# Intrinsic anharmonic free energy and pressure of a hot crystal

A thermal equation of state converts a measured volume and temperature into a pressure. When phonon frequencies change with temperature at fixed volume, the free energy gains a term proportional to $T^2$. This tutorial derives that term, its heat capacity and its pressure, and then evaluates them for a model nitride grain in an electrode stack.

## 1. Conventions and premises

All extensive quantities refer to one mole of formula units, with $n$ atoms per formula unit. $V$ is the molar volume, $k$ is the Boltzmann constant, $N_A$ the Avogadro constant and $R=N_Ak$. Frequencies $\omega$ are angular frequencies. Pressure is positive in compression.

The premises are:

1. The crystal is cubic and under hydrostatic pressure, so its strain state is described by $V$.
2. The nuclei move classically, which requires $kT\gg\hbar\omega$ for every mode.
3. At fixed $V$ the potential energy contains harmonic and quartic terms in the displacements. Cubic terms and terms above fourth order are absent from the model.
4. The quartic terms are treated to first order.
5. The crystal is large, so the three translations of the whole body drop out of the mode count per mole. There are then $3nN_A$ vibrational modes.
6. Electronic excitations and defects are left out of the free energy.

The central parameter is the average logarithmic frequency shift at constant volume,

$$a(V)=\frac{1}{3nN_A}\sum_i\left(\frac{\partial\ln\Omega_i}{\partial T}\right)_V ,$$

where $\Omega_i(V,T)$ are the renormalised frequencies defined in Section 4. The word "intrinsic" refers to the fixed volume in this derivative.

A frequency measured at constant pressure also shifts because the crystal expands. Let $\bar\Omega$ be the geometric mean of the $\Omega_i$, let $\gamma=-(\partial\ln\bar\Omega/\partial\ln V)_T$, and let $\alpha=(\partial\ln V/\partial T)_P$ be the volume expansivity. The chain rule gives

$$\left(\frac{\partial\ln\bar\Omega}{\partial T}\right)_P=a-\gamma\alpha .$$

Hence $a$ is obtained from constant-pressure data by adding $\gamma\alpha$ to the measured logarithmic slope.

## 2. The harmonic starting point

Let $q_i$ be mass-weighted normal coordinates at fixed $V$, and let $\omega_i(V)$ be the harmonic frequencies. Measured from the static lattice energy $U_0(V)$, the potential energy is

$$\Phi=\frac12\sum_i\omega_i^2q_i^2+\Phi_4 ,\qquad
\Phi_4=\frac1{24}\sum_{ijkl}\Phi_{ijkl}\,q_iq_jq_kq_l .$$

The coefficients $\Phi_{ijkl}$ are symmetric under any exchange of indices and depend on $V$.

Without $\Phi_4$, the phase-space integral of one mode, divided by $2\pi\hbar$, is $kT/(\hbar\omega_i)$. The harmonic vibrational free energy is therefore

$$F_h=kT\sum_i\ln\frac{\hbar\omega_i}{kT}.$$

Its negative temperature derivative at fixed volume is the harmonic entropy,

$$S_h=k\sum_i\left[1-\ln\frac{\hbar\omega_i}{kT}\right].$$

In the harmonic ensemble the coordinates are independent Gaussian variables with zero mean and variance

$$\langle q_i^2\rangle_0=\frac{kT}{\omega_i^2}.$$

## 3. First-order free energy

The quartic potential does not involve the momenta, so the momentum integrals cancel in the ratio of partition functions:

$$\frac{Z}{Z_h}=\left\langle e^{-\Phi_4/kT}\right\rangle_0 .$$

Expanding $-kT\ln(Z/Z_h)$ to first order in $\Phi_4$ gives the free-energy correction

$$F_{\rm anh}=\langle\Phi_4\rangle_0 .$$

To evaluate the average, use Isserlis' theorem for zero-mean Gaussian variables. The average of four coordinates is the sum over the three ways of pairing them:

$$\langle q_iq_jq_kq_l\rangle_0=
\langle q_iq_j\rangle_0\langle q_kq_l\rangle_0+
\langle q_iq_k\rangle_0\langle q_jq_l\rangle_0+
\langle q_iq_l\rangle_0\langle q_jq_k\rangle_0 .$$

Each pair average vanishes unless its two indices are equal. Because $\Phi_{ijkl}$ is symmetric, the three pairings contribute equally. Thus

$$F_{\rm anh}=\frac{3}{24}\sum_{ij}\Phi_{iijj}\langle q_i^2\rangle_0\langle q_j^2\rangle_0
=\frac{(kT)^2}{8}\sum_{ij}\frac{\Phi_{iijj}}{\omega_i^2\omega_j^2}.$$

At fixed volume all quantities in the sum are constants. The leading anharmonic free energy is therefore proportional to $T^2$, with no separate integration constant.

## 4. Renormalised frequencies

The next step connects this sum to frequency shifts. Define a renormalised force-constant matrix as the thermal average of the local curvature:

$$D_{ij}=\left\langle\frac{\partial^2\Phi}{\partial q_i\partial q_j}\right\rangle_0
=\omega_i^2\delta_{ij}+\frac12\sum_k\Phi_{ijkk}\langle q_k^2\rangle_0 .$$

The factor $1/2$ follows from differentiating the quartic form twice: the prefactor $1/24$ is multiplied by the $4\times3$ ways of choosing the two differentiated factors. The eigenvalues of $D$ define $\Omega_i^2$.

The matrix $D$ may have off-diagonal elements, and modes may be degenerate. Both cases are handled by the determinant, since $\sum_i\ln\Omega_i^2=\ln\det D$. For a small change $\delta D$ around the diagonal harmonic matrix, Jacobi's formula gives

$$\delta\ln\det D=\sum_i\frac{\delta D_{ii}}{\omega_i^2}$$

to first order. Off-diagonal elements do not enter at this order. The total logarithmic frequency shift is half of this expression:

$$\sum_i\delta\ln\Omega_i=\frac12\sum_i\frac{\delta D_{ii}}{\omega_i^2}
=\frac{kT}{4}\sum_{ij}\frac{\Phi_{iijj}}{\omega_i^2\omega_j^2}.$$

The shift is linear in $T$ at fixed $V$. Dividing by $T$ and by the number of modes gives

$$a(V)=\frac{k}{12nN_A}\sum_{ij}\frac{\Phi_{iijj}}{\omega_i^2\omega_j^2},
\qquad \sum_i\delta\ln\Omega_i=3nN_A\,aT .$$

Thus $a$ is independent of temperature within the stated premises.

## 5. Why the shift is halved in the free energy

Comparison of the sums in Sections 3 and 4 gives

$$F_{\rm anh}=\frac12\,kT\sum_i\delta\ln\Omega_i .$$

Now substitute the renormalised frequencies into the harmonic free-energy formula. The change would be

$$kT\sum_i\delta\ln\Omega_i=2F_{\rm anh}.$$

This is twice the correct correction. Each pair of modes has one interaction energy, but that interaction shifts the frequencies of both modes. Adding the full shifts therefore counts the pair interaction twice.

The entropy behaves differently. Since $F_{\rm anh}$ is proportional to $T^2$ at fixed volume,

$$S_{\rm anh}=-\left(\frac{\partial F_{\rm anh}}{\partial T}\right)_V
=-\frac{2F_{\rm anh}}T
=-k\sum_i\delta\ln\Omega_i .$$

Substitution of $\Omega_i$ into the harmonic entropy formula produces this same change:

$$S=k\sum_i\left[1-\ln\frac{\hbar\Omega_i}{kT}\right]
=S_h-k\sum_i\delta\ln\Omega_i .$$

The working rule is now established to first order:

- In the harmonic **entropy** formula, use the full frequency shift.
- In the harmonic **free-energy** formula, use half the logarithmic frequency shift.

The difference can also be seen by differentiation. If temperature-dependent frequencies are placed in the free-energy formula, the temperature derivative acts on the frequencies as well as on the explicit $T$. This creates an extra entropy $-kT\sum_i(\partial\ln\Omega_i/\partial T)_V$, which duplicates the shift already present in the entropy formula.

## 6. Molar free energy, energy and heat capacity

Insert $\sum_i\delta\ln\Omega_i=3nN_AaT$ into the half-shift relation:

$$\boxed{F_{\rm anh}(V,T)=\frac32\,nR\,a(V)\,T^2}$$

The corresponding entropy is

$$S_{\rm anh}=-3nRaT .$$

As a check in the reverse direction, integrating $-S_{\rm anh}$ from zero to $T$ at fixed $V$ returns $\frac32nRaT^2$. The lower limit belongs to the classical expression; it does not extend the classical premise to low temperature.

The internal-energy correction follows from $E=F+TS$:

$$E_{\rm anh}=\frac32nRaT^2-3nRaT^2=-\frac32nRaT^2 .$$

The energy and free-energy corrections have equal magnitude and opposite sign.

For the heat capacity, use $C_V=T(\partial S/\partial T)_V$. The harmonic entropy contributes $3nR$, and the anharmonic entropy contributes $-3nRaT$. Hence

$$\boxed{C_V=3nR(1-aT)}$$

A positive $a$ means that the modes stiffen on average on heating at fixed volume. It raises the free energy, lowers the entropy and lowers $C_V$ below the classical harmonic value. A negative $a$ reverses these three signs.

## 7. Volume dependence and anharmonic pressure

The pressure requires the volume dependence of $a$. Adopt the power law

$$a(V)=a_0\left(\frac V{V_0}\right)^m ,$$

where $a_0$ is the value at the reference volume $V_0$ and $m$ is constant.

A simple scaling model leads to this form. Suppose every harmonic frequency varies as $V^{-\gamma_0}$ and every coefficient $\Phi_{iijj}$ varies as $V^{-p}$, with constant $\gamma_0$ and $p$. Each term in the sum for $a$ contains one quartic coefficient and four inverse powers of frequency. It therefore varies as $V^{4\gamma_0-p}$, so

$$m=4\gamma_0-p .$$

The anharmonic pressure is the negative volume derivative of $F_{\rm anh}$ at constant temperature:

$$P_{\rm anh}=-\left(\frac{\partial F_{\rm anh}}{\partial V}\right)_T
=-\frac32nRT^2\frac{da}{dV}.$$

For the power law, $da/dV=ma/V$. Therefore

$$\boxed{P_{\rm anh}=-\frac32\,\frac{nR\,m\,a\,T^2}{V}}$$

The sign is controlled by the product $ma$. If $ma$ is positive, expansion increases the positive free-energy correction or makes a negative correction less negative. The correction then opposes expansion and contributes a negative pressure.

Using the energy from Section 6, the result can be written as

$$P_{\rm anh}=\frac{mE_{\rm anh}}V .$$

Thus $m$ connects anharmonic energy density to anharmonic pressure in the way that a Grüneisen parameter connects harmonic thermal energy density to harmonic thermal pressure.

The contribution to the isothermal bulk modulus follows by another derivative. Since $P_{\rm anh}$ varies as $V^{m-1}$ at fixed $T$,

$$K_{\rm anh}=-V\left(\frac{\partial P_{\rm anh}}{\partial V}\right)_T=(1-m)P_{\rm anh}.$$

## 8. Assembling the thermal equation of state

Let $\gamma_0=-d\ln\bar\omega/d\ln V$, where $\bar\omega$ is the geometric mean of the harmonic frequencies. The harmonic vibrational pressure is

$$P_h=-\left(\frac{\partial F_h}{\partial V}\right)_T=\frac{3nRT\gamma_0}{V}.$$

The full pressure in the model is

$$P(V,T)=-\frac{dU_0}{dV}+P_h+P_{\rm anh}.$$

Combining the two vibrational terms gives

$$P_h+P_{\rm anh}=\frac{3nRT}{V}\left(\gamma_0-\frac{maT}{2}\right).$$

The renormalised frequencies have the Grüneisen parameter

$$\gamma=-\left(\frac{\partial\ln\bar\Omega}{\partial\ln V}\right)_T=\gamma_0-maT ,$$

because $\ln\bar\Omega=\ln\bar\omega+aT$. The pressure therefore contains half the anharmonic change of $\gamma$, just as the free energy contains half the frequency shift.

The Maxwell relation tests this result. Differentiating the vibrational pressure with respect to temperature at fixed volume gives

$$\left(\frac{\partial P}{\partial T}\right)_V
=\frac{3nR}{V}(\gamma_0-maT)=\frac{3nR\gamma}{V}.$$

The volume derivative of the entropy gives the same expression:

$$\left(\frac{\partial S}{\partial V}\right)_T
=-3nR\left(\frac{\partial\ln\bar\Omega}{\partial V}\right)_T
=\frac{3nR\gamma}{V}.$$

The full renormalised Grüneisen parameter thus belongs in the pressure slope, while the half-shifted parameter belongs in the pressure itself.

## 9. Numerical illustration: a rock-salt nitride at 1000 K

Consider a model nitride grain with the rock-salt structure in an electrode stack at 1000 K. The grain is under hydrostatic pressure. Its formula unit has $n=2$ atoms, and its cubic cell holds four formula units.

The following model parameters are assumed:

- lattice constant at the working state: 4.24 Å
- lattice constant at the reference volume: 4.20 Å
- intrinsic shift at the reference volume, $a_0$: 2 × 10⁻⁵ K⁻¹
- volume exponent, $m$: 3
- harmonic Grüneisen parameter at the working volume, $\gamma_0$: 1.5

The classical premise is also assumed to hold for this model. In the scaling model of Section 7, the chosen exponents correspond to $p=$ 3.0.

**Step 1: volume.** For a cubic lattice constant $\ell$, the molar volume is $V=N_A\ell^3/4$. This gives $V=$ 11.48 cm³/mol and $V/V_0=$ 1.029.

**Step 2: intrinsic shift.** The power law gives $a=$ 2.18 × 10⁻⁵ K⁻¹ at the working volume. The dimensionless shift is $aT=$ 0.0218.

**Step 3: thermodynamic corrections.** Substitution into the derived formulas gives:

| Quantity | Value | Unit |
|---|---:|---|
| $F_{\rm anh}$ | 543 | J/mol |
| $E_{\rm anh}$ | −543 | J/mol |
| $S_{\rm anh}$ | −1.09 | J/(mol K) |
| Harmonic $C_V$ | 49.89 | J/(mol K) |
| Corrected $C_V$ | 48.80 | J/(mol K) |
| $P_h$ | 6.521 | GPa |
| $P_{\rm anh}$ | −0.142 | GPa |
| $P_h+P_{\rm anh}$ | 6.379 | GPa |
| $K_{\rm anh}$ | 0.284 | GPa |

**Step 4: test the half-shift rule on one mode.** Take a single classical mode with $\Phi/(kT)=x^2/2+gx^4$, where $x$ is the scaled displacement. The average $\langle x^4\rangle_0=3$ gives a first-order free-energy shift of $3gkT$. The averaged curvature gives a logarithmic frequency shift of $6g$. Choosing $g=aT/6$ therefore gives this mode the same fractional shift as the model crystal.

Numerical integration of its full configuration integral gives a free-energy shift of 0.0103 in units of $kT$. The half-shift formula gives 0.0109, whereas insertion of the full shift gives 0.0218. The half-shift value is the closer of the two.

The numerically integrated free-energy shift leaves the origin along the half-shift line and gradually falls below it as $aT$ grows, while the full-shift line lies above both. The curves show the shift of the single mode in units of $kT$ against $aT$, with $g=aT/6$ throughout. The vertical line marks the model crystal at 1000 K, where $aT=$ 0.0218.

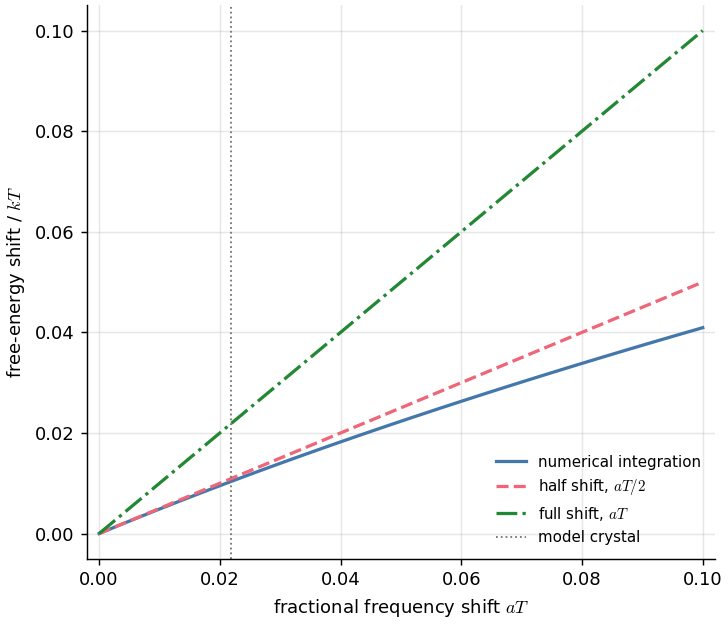

**Step 5: consequence for the pressure reading.** At the specified volume and temperature, the anharmonic contribution is −142 MPa. Its magnitude is 2.18 percent of the harmonic vibrational pressure. Omitting it would make the inferred pressure too high by 142 MPa. Inserting the full frequency shift into the free energy would double the negative correction and make the inferred pressure too low by the same amount.